MASS GAIN OF A SPHERICAL POWDER COATED BY ATOMIC LAYER DEPOSITION

On a flat wafer, ALD cycles of equal thickness add equal masses. On a small sphere they do not, because each cycle coats a larger surface than the one before. The derivation below gives the film mass as a function of the cycle number, the range in which a linear law holds to a chosen tolerance, and the way back from a weighed mass gain to a film thickness.

1. Premises and conventions

R = radius of the bare core (half its diameter)
g = film thickness added per cycle, measured along the surface normal
n = number of completed cycles
t = n g = film thickness after n cycles
x = t/R = film thickness in units of the core radius
ρc, ρf = mass densities of core and film
μ = film mass divided by core mass

The premises are:

(a) The cores are solid, nonporous spheres. They have equal radius R until section 7, which admits a distribution of radii.

(b) Every cycle adds the same thickness g at every point of every sphere, starting with the first cycle. There is thus no nucleation delay, and each dose and purge is complete throughout the powder.

(c) The spheres are separate. No film is shared between neighbours, and no contact point is shielded from the gas. For spheres at fixed positions this requires a centre-to-centre distance of at least 2(R + n g), since the coated spheres would otherwise overlap.

(d) The film density ρf is the same at every depth and in every cycle.

(e) The core neither loses nor gains mass. The mass gain of the powder is then the film mass.

The ratio μ refers to the mass of the bare powder. The film's share of the coated powder is a different quantity, w. With core mass 1 and film mass μ, the total is 1 + μ, so

w = μ/(1 + μ).

2. The mass added by one cycle

Before cycle k the sphere has the outer radius

r = R + (k − 1)g,

and after the cycle it has the radius r + g. The added film is the shell between these radii. A thin layer at radius s has area 4πs² and thickness ds, so the shell volume is

ΔV(k) = ∫ 4πs² ds, from s = r to s = r + g
= (4π/3)[(r + g)³ − r³].

Expanding the cube gives

(r + g)³ − r³ = 3r²g + 3rg² + g³,

and therefore

ΔV(k) = 4πg(r² + rg + g²/3).

The first term is the area before the cycle times the thickness. The other two arise because the area grows while the layer is being added.

The film mass of cycle k is Δm(k) = ρf ΔV(k). Since r increases with k, every cycle adds more mass than the preceding one. Relative to the first cycle, for which r = R,

Δm(k)/Δm(1) = (r² + rg + g²/3)/(R² + Rg + g²/3).

This ratio matters for dosing. At fixed film composition, the number of metal atoms built into the film is proportional to the film mass. The metal uptake per cycle therefore rises by the same ratio.

3. The sum over n cycles

The total film volume is the sum of the shells:

V = ΔV(1) + ΔV(2) + … + ΔV(n)
= (4π/3) Σ {[R + k g]³ − [R + (k − 1)g]³}, k = 1 to n.

The outer radius of one shell is the inner radius of the next. Each intermediate cube thus appears once with a plus sign and once with a minus sign, and cancels. What remains is the last outer cube minus the first inner cube:

V = (4π/3)[(R + n g)³ − R³].

The film mass on one sphere is ρf V, and the core mass is (4π/3)ρc R³. Their ratio is

μ = ρf[(R + n g)³ − R³]/(ρc R³).

Dividing the bracket by R³ gives the result:

μ = (ρf/ρc)[(1 + n g/R)³ − 1].

A powder of N equal spheres has N times the film mass and N times the core mass. The factor N cancels, so the same μ holds for the whole batch.

4. The linear law and its meaning

With x = n g/R, the expanded result is

μ = (ρf/ρc)(3x + 3x² + x³).

The part linear in n is

μ_lin = 3(ρf/ρc) n g/R.

It can be expressed through the specific surface area S of the bare powder, which is the area per unit core mass:

S = 4πR²/[(4π/3)ρc R³] = 3/(ρc R).

Substitution gives

μ_lin = ρf S n g.

This is the mass of a film of thickness n g on a flat surface whose area equals that of the bare powder. The linear law thus leaves out the growth of the area during deposition.

5. How far the linear law reaches

Dividing the full result by the linear one gives

μ/μ_lin = (3x + 3x² + x³)/(3x) = 1 + x + x²/3.

The relative excess of the true gain over the linear law is therefore

e = μ/μ_lin − 1 = x + x²/3.

The densities have dropped out: the excess depends on the ratio of film thickness to core radius alone. It is positive for every x > 0, increases with x, and tends to zero as x tends to zero. This gives the condition n g ≪ R a definite meaning.

Let ε be the largest excess that is to be tolerated. The limiting x solves

x²/3 + x − ε = 0.

Its positive root is

x_ε = (3/2)[√(1 + 4ε/3) − 1].

Because e increases with x, the linear law stays within the tolerance exactly when x ≤ x_ε, that is, when

n ≤ x_ε R/g.

At a given g and ε, the permitted number of cycles is proportional to the core radius, apart from rounding down to a whole number.

6. From weighed mass to film thickness

The result can be solved for the thickness. First isolate the cube:

(1 + t/R)³ = 1 + (ρc/ρf)μ.

Both sides are positive, so the real cube root is unique:

t = R{[1 + (ρc/ρf)μ]^(1/3) − 1}.

Division by n gives the growth per cycle, g = t/n.

If the linear law is applied to the same weighed gain, it returns an apparent thickness

t_app = μ/(ρf S) = t(1 + x + x²/3).

The apparent thickness is too large by the factor found in section 5. The growth per cycle derived from it is too large by the same factor, although the true increment g has remained constant.

7. A powder with a distribution of radii

Let the radii now differ from sphere to sphere, with all other premises kept. Let M1, M2 and M3 be the averages of R, R² and R³ over the number of particles. Every sphere carries the same thickness t. Averaging film volume and core volume separately, and then dividing, gives

μ = (ρf/ρc)(3t M2 + 3t² M1 + t³)/M3.

The masses are averaged before the division because a balance weighs the whole batch.

The linear term defines an effective radius R_s = M3/M2, for which S = 3/(ρc R_s). Equal spheres of radius R_s would have the same specific surface area as the powder and the same linear term. Their higher terms follow from two inequalities.

The Cauchy–Schwarz inequality, applied to √R and R√R, gives

M2² ≤ M1 M3.

Applied to 1 and R, it gives

M1² ≤ M2.

Squaring the first and inserting the second yields M2⁴ ≤ M1² M3² ≤ M2 M3², hence

M2³ ≤ M3².

For the quadratic terms, the first inequality gives

3t²/R_s² = 3t² M2²/M3² ≤ 3t² M1/M3.

For the cubic terms, the last inequality gives

t³/R_s³ = t³ M2³/M3³ ≤ t³/M3.

At equal thickness and equal specific surface area, a powder with distributed radii therefore gains at least as much mass as one with equal spheres. Using R_s in the formula of section 3 gives a lower bound for μ.

8. Numerical illustration: Al2O3 on SiO2 particles

Take equal SiO2 spheres of diameter 20 nm, so that R = 10 nm, and apply 30 cycles of Al2O3. The model uses an assumed growth per cycle of 0.1 nm, an assumed film density of 3.0 g/cm³ and an assumed core density of 2.2 g/cm³. The results are those of this model.

Thickness. The film thickness is t = n g = 3 nm, and x = t/R = 0.300. For spheres at fixed positions, premise (c) requires a centre-to-centre distance of at least 26 nm.

Mass gain. The full result gives

μ = (3.0/2.2)[(1 + 0.300)³ − 1] = 1.63.

One gram of bare powder thus takes up 1.63 g of film. The film's share of the coated powder is w = 62.0 % by mass.

Linear law. The specific surface area of the bare powder is S = 136 m²/g. The linear law then predicts μ_lin = ρf S n g = 1.23. The true gain exceeds this value by 33 %, in agreement with x + x²/3.

Range of the linear law. For a tolerated excess of 10 %, the limit is x_ε = 0.0969. With whole cycles, the linear law stays within this tolerance up to cycle 9.

How does the true mass gain draw away from the linear law as the cycles accumulate? The plot shows μ and μ_lin against n for cores of diameter 20 nm, with g = 0.1 nm, ρf = 3.0 g/cm³ and ρc = 2.2 g/cm³ held fixed. The full result bends upward from the straight line, and the vertical line marks the last whole cycle at which the excess is still within 10 %.

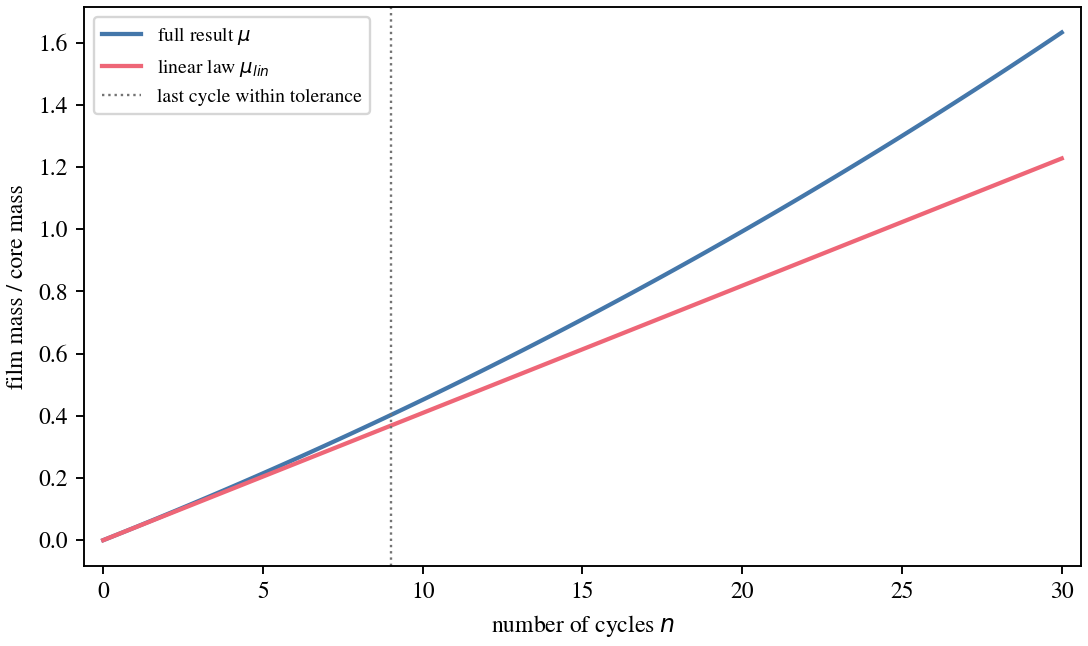

Uptake per cycle. The last of the 30 cycles adds 1.66 times the film mass of the first. The metal uptake per cycle has grown by the same factor.

Thickness from weighing. Inserting μ = 1.63 into the cube-root formula returns t = 3 nm. The linear law would turn the same weighing into an apparent thickness of 3.99 nm, and into an apparent growth per cycle of 0.133 nm instead of 0.1 nm.